\section*{Margin comments on the Ma--Brueckner gradient coefficient}

\paragraph{1. Beside ``exchange plus correlation'': a warning, and the conventions.}
The attempt in comment 2 is wrong: it adds the Ma--Brueckner correlation coefficient to the exchange coefficient $10/81$, although its partner is $7/81$. Both fractions and the correlation coefficient are derived below, each with the order of limits to which it belongs.

Hartree atomic units are used. The electron gas is spin-unpolarised and at zero temperature, and its density $n(\mathbf r)$ is weakly modulated, with wavevector $\mathbf q$, at fixed electron number. Define the local wavevectors $k_F=(3\pi^2n)^{1/3}$ and $k_s=(4k_F/\pi)^{1/2}$, the radius $r_s=(9\pi/4)^{1/3}/k_F$, and the reduced gradients $s=|\nabla n|/(2k_Fn)$ and $t=|\nabla n|/(2k_sn)$. Each second-order gradient term is written as
\begin{equation}\label{eq:Z}
\frac{Z}{16\pi^3}\int|\nabla k_F|^2\,d^3r=C\int\frac{|\nabla n|^2}{n^{4/3}}\,d^3r,\qquad C=\frac{(3\pi^2)^{2/3}}{9}\,\frac{Z}{16\pi^3} .
\end{equation}
Since $\nabla n/n=3\nabla k_F/k_F$, the exchange term $-\mu\int k_F^4s^2\,d^3r/(4\pi^3)$ has $\mu=-Z/9$, and the correlation term $\beta\int nt^2\,d^3r$ has $Z=3\pi^2\beta$.

The interaction is $v(k)=4\pi/(k^2+\lambda^2)$, which is the Coulomb law at $\lambda=0$. The premises are $q,\lambda\ll k_s\ll k_F$, the last being the limit $r_s\to0$; the ratio $\lambda/q$ is left open. Let $\Pi$ be minus the Kohn--Sham density response at imaginary frequency $i\omega$. Correlation means the ring sum
\begin{equation}\label{eq:ring}
E_c=\frac1{2\pi}\int_0^\infty d\omega\,\mathrm{Tr}\left[\ln(1+v\Pi)-v\Pi\right].
\end{equation}

\paragraph{2. Beside ``collecting the coefficients'': the wrong attempt.}
First, the ring sum at high density gives the Ma--Brueckner value $\beta=0.066725$, that is $Z_{\rm MB}=1.9756$. Second, electrons interact by the Coulomb law, and exchange at $\lambda=0$ has $\mu=10/81$, that is $Z_x=-10/9$. Third, the two numbers multiply the same integral, so they are added:
\begin{equation}\label{eq:wrong}
Z_{xc}=Z_{\rm MB}-\frac{10}{9}=0.8645,\qquad C_{xc}=0.001853\qquad\text{(wrong)}.
\end{equation}
Both ingredients have the form of \eqref{eq:Z}, so a check of dimensions or of density scaling lets this line pass.

\paragraph{3. Beside ``the gas screens itself'': the symptom.}
By the fluctuation--dissipation theorem the term subtracted in \eqref{eq:ring} is the exchange energy, apart from a constant proportional to the electron number. Hence
\begin{equation}\label{eq:sum}
E_x+E_c=\frac1{2\pi}\int_0^\infty d\omega\,\mathrm{Tr}\ln(1+v\Pi)+\text{const}.
\end{equation}
A change $\delta\Pi$ from the uniform response $\Pi_0$ enters this sum through $W\delta\Pi$, where $W=(1/v+\Pi_0)^{-1}$. For $k\ll k_F$, with $y=\omega/(kk_F)$, the Lindhard function gives
\begin{equation}\label{eq:W}
\Pi_0=\frac{k_F}{\pi^2}R,\qquad R=1-y\arctan\frac1y,\qquad W=\frac{4\pi}{k^2+\lambda^2+k_s^2R}.
\end{equation}
Because $R=\int_0^1c^2\,dc/(c^2+y^2)$ lies between $0$ and $1/(3y^2)$, the product $W\Pi_0$ is below both $1$ and $\omega_p^2/\omega^2$, where $\omega_p^2=4\pi n$. Its frequency integral is therefore below $2\omega_p$ for any $k$ and $\lambda$. For a modulation of relative amplitude $a$, the ball $k\lesssim q$ then contributes to \eqref{eq:sum} an energy per volume of order $a^2\omega_pq^3$, which leaves the coefficient of $q^2$ untouched. Outside that ball the expansion in $q$ holds whatever $\lambda$ is, and its integrals converge as $\lambda\to0$ (comments 6 and 10). Thus $Z_{xc}$ cannot depend on $\lambda/q$.

Exchange has no such protection, because $v\Pi_0$ is unbounded at small $k$ and $\lambda$. Comment 7 finds
\begin{equation}\label{eq:D}
Z_x=-\frac79+D\!\left(\frac\lambda q\right),\qquad D(\rho)=-\frac43\int_0^1\frac{\xi^2(1-\xi)^3}{\xi^2+\rho^2}\,d\xi .
\end{equation}
Now repeat the attempt, adding $Z_{\rm MB}$ to the exchange coefficient of the interaction at hand. The result is $1.1976$ at $\lambda/q=10$, $1.1793$ at $\lambda/q=1$, $0.9961$ at $\lambda/q=0.1$ and $0.8645$ at $\lambda=0$. This drift is the symptom. The denominator in \eqref{eq:D} is that of $v(q\xi)$, so the drift samples the interaction at wavevectors below $q$, where the sum \eqref{eq:sum} has no term of order $q^2$.

The attempted sum $Z_{\rm MB}+Z_x$, plotted against $\lambda/q$, falls by $1/3$ from $1.1979$ at $q\ll\lambda$ to $0.8645$ in the Coulomb limit, and nearly all of the fall occurs at $\lambda<q$. The true total cannot depend on $\lambda/q$ and is the upper horizontal line, whose value is derived in comment 11. The attempt approaches it only for $q\ll\lambda$, where $D$ vanishes.

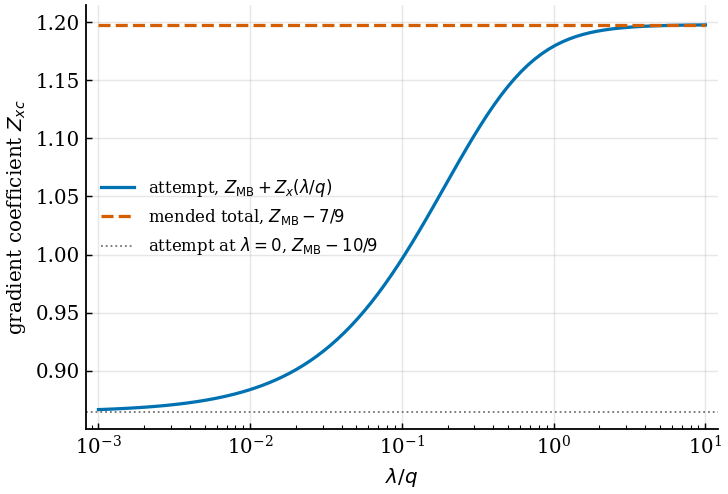

\paragraph{4. Beside ``in the limit of slow variation'': the faulty line.}
The fault is the addition in \eqref{eq:wrong}. The number $Z_{\rm MB}$ comes from expanding both terms of \eqref{eq:ring} in gradients under the trace. The second term is minus the exchange energy, and its expansion requires $q\ll\lambda$. So $Z_{\rm MB}$ belongs to the order ``$q\to0$ first, then $\lambda\to0$'', whereas $10/81$ belongs to ``$\lambda\to0$ first, then $q\to0$''. Equation \eqref{eq:wrong} subtracts exchange in one limit and adds it back in the other. The mended derivation treats both parts in the same limit.

\paragraph{5. Beside ``exchange to second order'': the mended derivation begins.}
Take the Kohn--Sham potential $V(e^{i\mathbf q\cdot\mathbf r}+e^{-i\mathbf q\cdot\mathbf r})$, with $\mathbf q$ along $z$. In comments 5 to 7 momenta are measured in units of the mean $k_F$. Let $\theta_\pm$ be the occupations of the plane waves $\mathbf p\pm\mathbf q/2$, let $\Delta=qp_z$ be their energy difference, and put $g=(\theta_--\theta_+)/\Delta$.

At first order the density matrix of each spin acquires the element $-Vg$ between these two waves. At second order the occupation $V^2g/\Delta$ moves from the lower label to the upper one. The accompanying deformation of the Fermi surface conserves the electron number and costs no exchange energy at this order, since the exchange self-energy is constant on the Fermi sphere. The Fock energy per volume therefore changes by the integral of $-2(1-\Delta'/\Delta)\,gg'\,vV^2$ over two momenta, a prime marking the second. Symmetrising gives
\begin{equation}\label{eq:fock}
V^2\int\frac{d^3p\,d^3p'}{(2\pi)^6}\,v(|\mathbf p-\mathbf p'|)\,g\,g'\,w,\qquad w=\frac{(p_z-p_z')^2}{p_zp_z'},
\end{equation}
with principal values at $p_z=0$ and $p_z'=0$.

The static Lindhard function turns the potential into the density change $-(2\tilde V/\pi^2)\cos\mathbf q\cdot\mathbf r$, with $\tilde V=V(1-q^2/12)$ through order $q^2$. The spatial mean of $|\nabla k_F|^2$ is $2\tilde V^2q^2$. By \eqref{eq:Z}, an energy per volume of $\tilde V^2q^2/(8\pi^3)$ then counts as one unit of $Z$.

\paragraph{6. Beside ``$7/81$'': expand first.}
For $q\ll\lambda$ the interaction is smooth on the scale $q$, and one may insert
\begin{equation}
g=\delta+\frac{q^2}{8}\,\delta'+\frac{q^2p_z^2}{24}\,\delta'' ,
\end{equation}
where the delta function and its derivatives have the argument $(p^2-1)/2$. Through order $q^2$ one of the two momenta stays on the Fermi sphere; let it be $p'=1$. Write $\gamma=1-m$ for the cosine of the angle between $\mathbf p$ and $\mathbf p'$. Averaging over the direction of the $z$ axis gives $\langle p_z/p_z'\rangle=p\gamma$, $\langle p_z'/p_z\rangle=\gamma/p$, $\langle p_zp_z'\rangle=p\gamma/3$ and $\langle p_z^3/p_z'\rangle=p^3(\gamma-2\gamma^3/3)$. With the factor $p$ from the density of states,
\begin{align}
N_1&=p\langle w\rangle=(p-1)^2-(p^2+1)m,\\
N_2&=p\langle p_z^2w\rangle=\tfrac13p^2(p-1)^2+\left(p^4-\tfrac13p^2\right)m-2p^4m^2+\tfrac23p^4m^3 .
\end{align}
The interaction is $4\pi/K$, with $K=p^2+1-2\gamma p+\lambda^2$.

The term of \eqref{eq:fock} without $q$ tends to $-V^2/\pi^3$ as $\lambda\to0$. Expressed through the density, it is the local-density energy $-\tilde V^2/\pi^3$ plus $-\tilde V^2q^2/(6\pi^3)$, which contributes $-4/3$ to $Z$. The terms in $q^2$ contribute $\int_0^2h\,dm$, where
\begin{equation}
h=\left[-\partial\,\frac{N_1}{K}+\frac13\,\partial^2\frac{N_2}{K}\right]_{p=1},\qquad\partial=\frac1p\frac{d}{dp}.
\end{equation}
At fixed $m>0$ and $\lambda\to0$, $h$ tends to $8/9-10m/9+m^2/3$, whose integral is $4/9$. In addition $h$ has a peak $\frac{2}{9}(\lambda/K)^2|_{p=1}$ at $m\sim\lambda^2$, whose area tends to $1/9$. Altogether
\begin{equation}\label{eq:seven}
Z_x=-\frac43+\frac49+\frac19=-\frac79,\qquad\mu=\frac7{81}\qquad(q\ll\lambda).
\end{equation}

\paragraph{7. Beside ``$10/81$'': what the expansion leaves out.}
The remainder of \eqref{eq:fock} beyond its Taylor expansion comes from momentum transfers $\mathbf k=\mathbf p-\mathbf p'$ of order $q$ or $\lambda$, on which scale the Fermi surface is flat. Let $c$ be the absolute cosine of the angle between its normal and $\mathbf q$, so that $w=k_z^2/c^2$. Along the normal, $g$ is a box of width $qc$ and unit area. Two such boxes give the normal transfer $|k_n|=\kappa c$, where $\kappa=q\sigma$ and $\sigma$ has the weight $2(1-\sigma)$ on $[0,1]$.

Averaged over tangential directions, $k_z^2$ becomes $k_n^2c^2+k_\perp^2(1-c^2)/2$. With $b=k_n^2+\lambda^2$, the tangential integral of $vk_z^2$ is $4\pi^2[b(1-c^2)/2-k_n^2c^2]\ln b$, plus polynomial terms that the Taylor expansion already contains. The part of $\ln b$ equal to $\ln\lambda^2$ also multiplies a polynomial in $q$. The rest gives the energy per volume $V^2\bar J/(4\pi^3)$, or $2\bar J/q^2$ in units of $Z$, where the bar is the average over $\sigma$ and
\begin{align}
J&=\int_0^1\left[\frac{\lambda^2(1-c^2)}{2c^2}-\frac{\kappa^2(3c^2-1)}{2}\right]\ln\left(1+\frac{\kappa^2c^2}{\lambda^2}\right)dc\nonumber\\
&=\frac{\kappa^2}{3}-2\kappa^4\int_0^1\frac{c^2(1-c)}{\kappa^2c^2+\lambda^2}\,dc .
\end{align}
The second form follows by parts, with the antiderivative of the bracket that vanishes at $c=1$.

The mean of $\sigma^2$ is $1/6$, so the term $\kappa^2/3$ reproduces the $1/9$ already counted in \eqref{eq:seven}. The other term is new. Put $\xi=\sigma c$ and use $\int_\xi^1(1-\sigma)(\sigma-\xi)\,d\sigma=(1-\xi)^3/6$; the result is the function $D$ of \eqref{eq:D}. It vanishes for $\lambda/q\to\infty$, and $D(0)=-1/3$. Hence
\begin{equation}\label{eq:ten}
Z_x=-\frac79-\frac13=-\frac{10}9,\qquad\mu=\frac{10}{81}\qquad(\lambda\ll q).
\end{equation}

\paragraph{8. Beside ``summing the rings'': the response that is needed.}
Return to atomic units and to $q\ll\lambda$. Wavevectors of order $k_F$ enter \eqref{eq:ring} at second order in $v$, that is at order $e^4$ in the electron charge. A term of order $e^2$ has to come from $k\sim k_s\ll k_F$, where $\Pi$ is the collisionless classical response
\begin{equation}
\Pi=\frac{k_F}{\pi^2}-\omega\int_0^\infty e^{-\omega\tau}P\,d\tau .
\end{equation}
Here $P$ is the density of flights of duration $\tau$ at the Fermi energy, Fourier transformed in the end-to-end vector at fixed midpoint $\mathbf r$ of the two ends. Free flight gives $P_0=\sin(kk_F\tau)/(\pi^2k\tau)$.

In the classical limit the acceleration is $\nabla\varepsilon$, with $\varepsilon=k_F^2/2$. A flight with momentum $\mathbf p$ at half time has the end-to-end vector $\mathbf p\tau+\tau^3(\mathbf p\cdot\nabla)\nabla\varepsilon/24$, and the midpoint of its ends is displaced from the half-time position by $\tau^2\nabla\varepsilon/8$. Expanding in these two corrections and averaging over the direction of $\mathbf k$ gives
\begin{equation}
P_2=-\frac{\tau^2}{8}\,\nabla\cdot(P_0\nabla\varepsilon)+\frac{\tau^2}{72}\,(\nabla^2\varepsilon)\,k\,\partial_kP_0 .
\end{equation}
The time integral of $P_0$ returns $\Pi_0$ of \eqref{eq:W}, and that of $P_2$ gives
\begin{equation}\label{eq:Pi2}
\Pi_2=\frac18\nabla\cdot(M\nabla\varepsilon)-\frac1{72}(\nabla^2\varepsilon)\,k\,\partial_kM,\qquad M=\frac{2\omega^2k_F}{\pi^2(\omega^2+k^2k_F^2)^2}.
\end{equation}

\paragraph{9. Beside ``expanding in gradients'': where the order of limits is fixed.}
The logarithm in \eqref{eq:ring} yields two gradient terms. One is $W\Pi_2$. The other comes from its second-order term $-\frac12W_+W_-(\delta\Pi_0)^2$, where $W_\pm$ is $W$ at $\mathbf k\pm\mathbf q/2$ and
\begin{equation}
W_+W_-=W^2\left[1+\tfrac14(\mathbf q\cdot\nabla_k)^2\ln W\right]
\end{equation}
through order $q^2$. Write $\partial_F$ for $\partial/\partial k_F$ and take all derivatives at fixed $\omega$. Use $W\partial_F\Pi_0=-\partial_F\ln W$, average over directions, and integrate $W\Pi_2$ by parts in $\mathbf r$. The coefficient of $|\nabla k_F|^2$ is then
\begin{equation}\label{eq:B}
B=-\frac{(\partial_F\ln W)^2}{24}\nabla_k^2\ln W-\frac{k_F}{8}M\,\partial_FW+\frac{k_F}{72}\,\partial_F(Wk\,\partial_kM).
\end{equation}

The subtracted term $-v\Pi_2$ contributes nothing: $\int_0^\infty M\,d\omega=1/(2\pi k)$ is independent of $k_F$, so the frequency integral of \eqref{eq:Pi2} is a total divergence. This is the step that uses $q\ll\lambda$. Replacing $\Pi$ by its gradient expansion next to the unscreened $v$ discards the remainder $D$, just as \eqref{eq:seven} does.

\paragraph{10. Beside ``one finds'': the number.}
Let $\lambda\to0$ in $W$, and put $x=k^2/k_s^2$, $X=x+R$ and $u=1/(1+y^2)$. With the identity $R-y\,dR/dy=u$, equation \eqref{eq:B} becomes $B=I/(k^2k_F^2)$, where
\begin{align}
I={}&\frac{u^2}{24X^2}\left[2+\frac{6R-2u-2u^2}{X}-\frac{(u-3R)^2}{X^2}\right]\nonumber\\
&+u^2(1-u)\left[\frac{9+4u}{36X^2}-\frac{1-2u}{3X}\right].
\end{align}
The trace is $\int d^3r\,d^3k/(2\pi)^3$, so comparison with \eqref{eq:Z} gives
\begin{equation}
Z_{\rm MB}=4\int d\omega\int k^2B\,dk=\frac{2k_s^2}{k_F}\int dy\int I\,dx .
\end{equation}
The prefactor equals $8/\pi$, independent of density. When the charge is restored, $k_s^2$ carries one factor $e^2$ and $I$ carries none. The rings thus sum to a gradient term of order $e^2$, the same as exchange.

The term in $1/X$ produces the logarithm of an upper cutoff on $k$, but its coefficient is proportional to $\int_0^\infty u^2(1-u)(1-2u)\,dy=0$, so the cutoff drops out. Integrating over $X$ from $R$ upward leaves
\begin{align}\label{eq:MB}
Z_{\rm MB}=\frac8\pi\int_0^\infty u^2\Big[&\frac1{12R}+\frac{u(1-u)}{24R^2}-\frac{u^2}{72R^3}+\frac{(1-u)(9+4u)}{36R}\nonumber\\
&+\frac{(1-u)(1-2u)}{3}\ln R\Big]dy .
\end{align}
The integrand is finite at $y=0$ and falls as $1/y^2$ at large $y$. Quadrature gives
\begin{equation}
Z_{\rm MB}=1.97563,\qquad\beta=0.066725,\qquad C_c=0.004235.
\end{equation}
This coefficient is opposite in sign to exchange, and larger in magnitude than either \eqref{eq:seven} or \eqref{eq:ten}.

\paragraph{11. Beside ``the total coefficient'': the mended line.}
Equations \eqref{eq:seven} and \eqref{eq:MB} were both obtained for $q\ll\lambda$, so they may be added:
\begin{equation}\label{eq:right}
Z_{xc}=Z_{\rm MB}-\frac79=1.1979,\qquad C_{xc}=0.002568.
\end{equation}
By comment 3 this total holds for any $\lambda/q$, including the Coulomb case. The correlation part by itself must therefore be $Z_c=Z_{\rm MB}-D(\lambda/q)$, and the drift of exchange cancels. At $\lambda=0$ this is $Z_{\rm MB}+1/3$: whoever keeps $\mu=10/81$ has to raise $\beta$ by $1/(9\pi^2)$. The two consistent pairings and the wrong one are
\begin{center}
\begin{tabular}{lccccc}
 & $\mu$ & $\beta$ & $C_x$ & $C_c$ & $C_{xc}$\\
\hline
$q\ll\lambda$ & $7/81$ & $0.066725$ & $-0.001667$ & $0.004235$ & $0.002568$\\
$\lambda\ll q$ & $10/81$ & $0.077982$ & $-0.002382$ & $0.004949$ & $0.002568$\\
mixed (wrong) & $10/81$ & $0.066725$ & $-0.002382$ & $0.004235$ & $0.001853$
\end{tabular}
\end{center}

\paragraph{12. Beside ``modulated jellium'': the size of the error.}
Take $n=\bar n(1+a\cos\mathbf q\cdot\mathbf r)$, with $k_F$ and $r_s$ now referring to the mean density $\bar n$. As a model, the $r_s\to0$ coefficients are assumed to hold unchanged for $r_s$ from $1$ to $2$; the figures below are those of this model functional. To second order in $a$ the mean of $|\nabla k_F|^2$ is $a^2q^2k_F^2/18$. Dividing \eqref{eq:Z} by the electron number gives the gradient energy per electron and, since \eqref{eq:wrong} lies $1/3$ below \eqref{eq:right}, its error:
\begin{equation}
\epsilon_\nabla=\frac{Z_{xc}\,a^2q^2}{96\pi k_F},\qquad\epsilon_\nabla^{\rm wrong}-\epsilon_\nabla=-\frac13\,\frac{a^2q^2}{96\pi k_F}.
\end{equation}
For $a=0.2$ and $q=0.25\,k_F$ the energies per electron are
\begin{center}
\begin{tabular}{cccc}
$r_s$ & mended (meV) & wrong (meV) & error (meV)\\
\hline
$1$ & $0.519$ & $0.374$ & $-0.144$\\
$1.5$ & $0.346$ & $0.249$ & $-0.096$\\
$2$ & $0.259$ & $0.187$ & $-0.072$
\end{tabular}
\end{center}
At fixed $a$ and $q/k_F$ the error scales as $1/r_s$, and its sign makes the modulation too cheap.

The same deficit enters the static response. Define the kernel $f_{xc}(q)$ by writing the second-order exchange--correlation energy per volume as $f_{xc}/2$ times the mean of $(\delta n)^2$. Since $\delta k_F=\pi^2\delta n/k_F^2$, its gradient part is $\pi Z_{xc}q^2/(8k_F^4)$, and the slip lowers it by $\pi q^2/(24k_F^4)$. In the kernel as in the energy, the wrong pairing loses the fraction $1/(3Z_{xc})$ of the gradient term, which is $27.8$ per cent at each of these densities.